# The loss peak of a trap-free channel, and the contact it takes for granted

**The result.** A uniform, trap-free channel of length $L$ and width $W$ lies over a gate. It is contacted at $x=0$ and open at $x=L$. Its sheet resistance is $r$, its capacitance to the gate is $c$ per area, and $C=cWL$. With phasors $e^{i\omega t}$ and terminal admittance $Y=G+i\omega C_p$,

$$\frac{G}{\omega C}=-\operatorname{Im}T,\qquad T=\frac{\tanh z}{z},\qquad z=\sqrt{iu},\qquad u=\omega rcL^2 .$$

The maximum is 0.417 at $u_0=$ 2.54. The comments below examine one premise: the contact has no resistance.

## Comments on the derivation

**"The channel obeys a diffusion equation."** Let $v(x)$ be the small-signal electrochemical potential of the channel, expressed as a voltage relative to the gate, and $I(x)$ the current towards the open end. Then

$$\frac{dv}{dx}=-\frac{r}{W}I,\qquad \frac{dI}{dx}=-i\omega cW\,v .$$

The dc state carries no lateral current. A modulation of $r$ therefore multiplies a zero dc gradient, and it enters the equations only at second order in the signal. In the first-order equations $r$ stands for its dc value.

**"The boundary conditions give tanh."** The open end requires $I(L)=0$. The second condition is $v(0)=V$, with $V$ the terminal voltage. *This is where the ideal contact enters.* With $k=z/L$,

$$v=V\,\frac{\cosh k(L-x)}{\cosh kL},\qquad Y_0=\frac{i\omega cW}{V}\int_0^L v\,dx=i\omega C\,T .$$

The real part of $Y_0/(\omega C)$ is $-\operatorname{Im}T$.

**"There is one maximum."** Put $a=\sqrt{2u}$, so that $z=(1+i)a/2$. Separating real and imaginary parts gives

$$g_0\equiv-\operatorname{Im}T=\frac{\sinh a-\sin a}{a(\cosh a+\cos a)} .$$

Differentiation gives

$$a\frac{dg_0}{da}=h-g_0,\qquad h=\frac{2\sinh a\,\sin a}{(\cosh a+\cos a)^2} .$$

For $0<a<\pi$,

$$\frac{h}{g_0}=\frac{2a}{(\csc a-\operatorname{csch}a)(\cosh a+\cos a)} .$$

The power series of $(\csc a-\operatorname{csch}a)/a$ and of $\cosh a+\cos a$ have no negative coefficients. Hence $h/g_0$ falls steadily from 3 to 0 and passes 1 once. For $\pi\le a\le2\pi$, $h\le0$ and $g_0$ falls. For $a\ge2\pi$, $g_0$ is at most $(\sinh a+1)/[a(\cosh a-1)]$, a decreasing bound that starts below the peak value. The peak is therefore the global maximum.

**"It mimics a trap peak."** A trap branch with capacitance $C_t$ and time constant $\tau$ has

$$\frac{G}{\omega}=C_t\frac{\omega\tau}{1+\omega^2\tau^2},$$

with maximum $C_t/2$. If the channel's terminal loss is assigned to such a branch, the peak height yields $C_t=2g_0(u_0)C$, although the channel has no traps. The loss is Joule heat in the sheet:

$$g_0=\int_0^1\left|\frac{\sinh z(1-s)}{\cosh z}\right|^2ds .$$

## Comments on the contact

**"What replaces $v(0)=V$?"** Let the contact be an ohmic, frequency-independent resistance $R_c$, with no capacitance of its own. Then $V=v(0)+R_cI(0)$, and

$$Y=\frac{Y_0}{1+R_cY_0},\qquad \frac{G}{\omega C}=\operatorname{Re}\frac{iT}{1+i\rho uT},\qquad \rho=\frac{R_cW}{rL} .$$

The parameter $\rho$ is the contact resistance divided by the end-to-end resistance of the channel.

**"What is the first correction?"** Expanding in $R_c$ gives $\delta G=-R_c\operatorname{Re}Y_0^2$. This can be evaluated by lengthening the channel at its contacted end by $dL$. The added piece contributes a series resistance $r\,dL/W$ and a shunt admittance $i\omega cW\,dL$, so

$$\frac{dY_0}{dL}=i\omega cW-\frac rW Y_0^2 .$$

The shunt term is imaginary. Taking the real part therefore gives

$$\delta G=\frac{R_cW}{r}\,\frac{dG_0}{dL} .$$

To first order, the contact changes the conductance as an extra channel length $\ell=R_cW/r$ would. Since $G_0=\omega cWL\,g_0(u)$ and $u\propto L^2$,

$$\boxed{\;\frac{G}{\omega C}=g_0+\rho\left(g_0+2u\frac{dg_0}{du}\right)+O(\rho^2)\;}$$

Here $C$ is still the capacitance of the real length $L$. The bracket equals $h$, because $2u\,d/du=a\,d/da$.

**"Which way does the peak move?"** At $u_0$ the derivative vanishes, so the bracket equals the peak height itself. The corrected curve is $(1+\rho)\,g_0\big((1+2\rho)u\big)$ to first order. Hence

$$g_{\max}=(1+\rho)\,g_0(u_0),\qquad u_{\max}=(1-2\rho)\,u_0 .$$

The false peak becomes higher and moves to lower frequency. At fixed frequency the correction is positive for $u<\pi^2/2$, where $\sin a>0$, and changes sign at $u=\pi^2/2$.

How does the whole loss curve change when the contact resistance grows? The full expression for $G/(\omega C)$ is plotted against $u$ for an ideal contact and for $\rho$ fixed at 0.1 and 0.2. With larger $\rho$ the peak is higher and lies at smaller $u$, while on the high-frequency side the curves cross and the loss falls below that of the ideal contact.

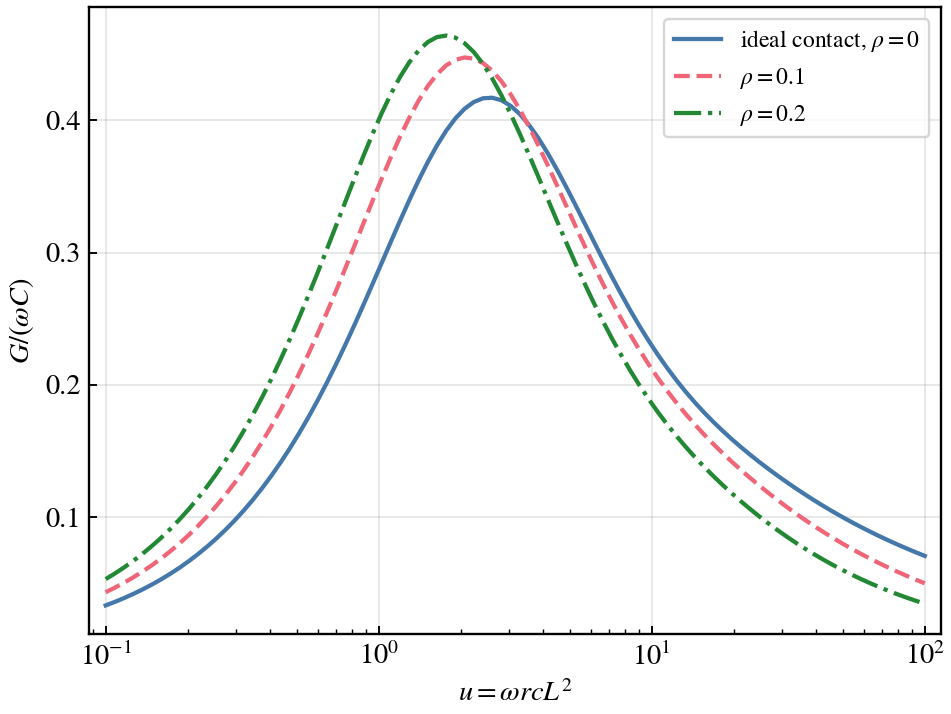

**"Does channel length reveal the contact?"** With $r$, $c$ and $R_cW$ fixed, the peak frequency $f$ obeys, to first order in $\ell/L$,

$$\frac1{\sqrt f}=\sqrt{\frac{2\pi rc}{u_0}}\,(L+\ell) .$$

A plot of $1/\sqrt f$ against $L$ extrapolates to zero at $L=-\ell$. A trap branch whose $\tau$ is independent of $L$ gives a peak frequency independent of $L$.

## Size for a 20 µm channel

**"Which numbers go in?"** The model represents a MoSe2 channel of length 20 µm with an hBN gate dielectric. All other inputs are assumed:

- channel width: 10 µm
- dielectric thickness: 20 nm
- relative permittivity: 3.5
- sheet resistance: 10⁶ Ω per square
- contact resistance: 10⁵ Ω

The model sets $c=\varepsilon_r\varepsilon_0/d$. The results belong to this model and are not measured properties of either material.

**"How large is the correction?"** The inputs give $\rho=$ 0.0500 and an extra length $\ell=$ 1 µm. The last column is the apparent trap density per area and energy, $D=2g_{\max}c/q^2$, with $q$ the elementary charge.

| Contact | $g_{\max}$ | $u_{\max}$ | Peak frequency (kHz) | $D$ (cm⁻² eV⁻¹) |
|---|---|---|---|---|
| Ideal | 0.417 | 2.54 | 652 | 8.07 × 10¹¹ |
| First order in $\rho$ | 0.438 | 2.29 | 587 | 8.47 × 10¹¹ |
| Full expression | 0.435 | 2.30 | 591 | 8.41 × 10¹¹ |

The first correction raises the peak by 5.0 % and lowers its frequency by 10 %. The full expression gives a rise of 4.2 % and a lowering of 9.5 %. The first-order estimate thus overstates the rise in this model.

**"Is the correction the same away from the peak?"** For $u\to0$, $g_0\to u/3$ and the full expression tends to $u(1/3+\rho)$. The relative correction there is $3\rho$, or 15 % in the model. On this flank the contact adds its whole resistance, while the distributed channel counts with one third of its end-to-end resistance.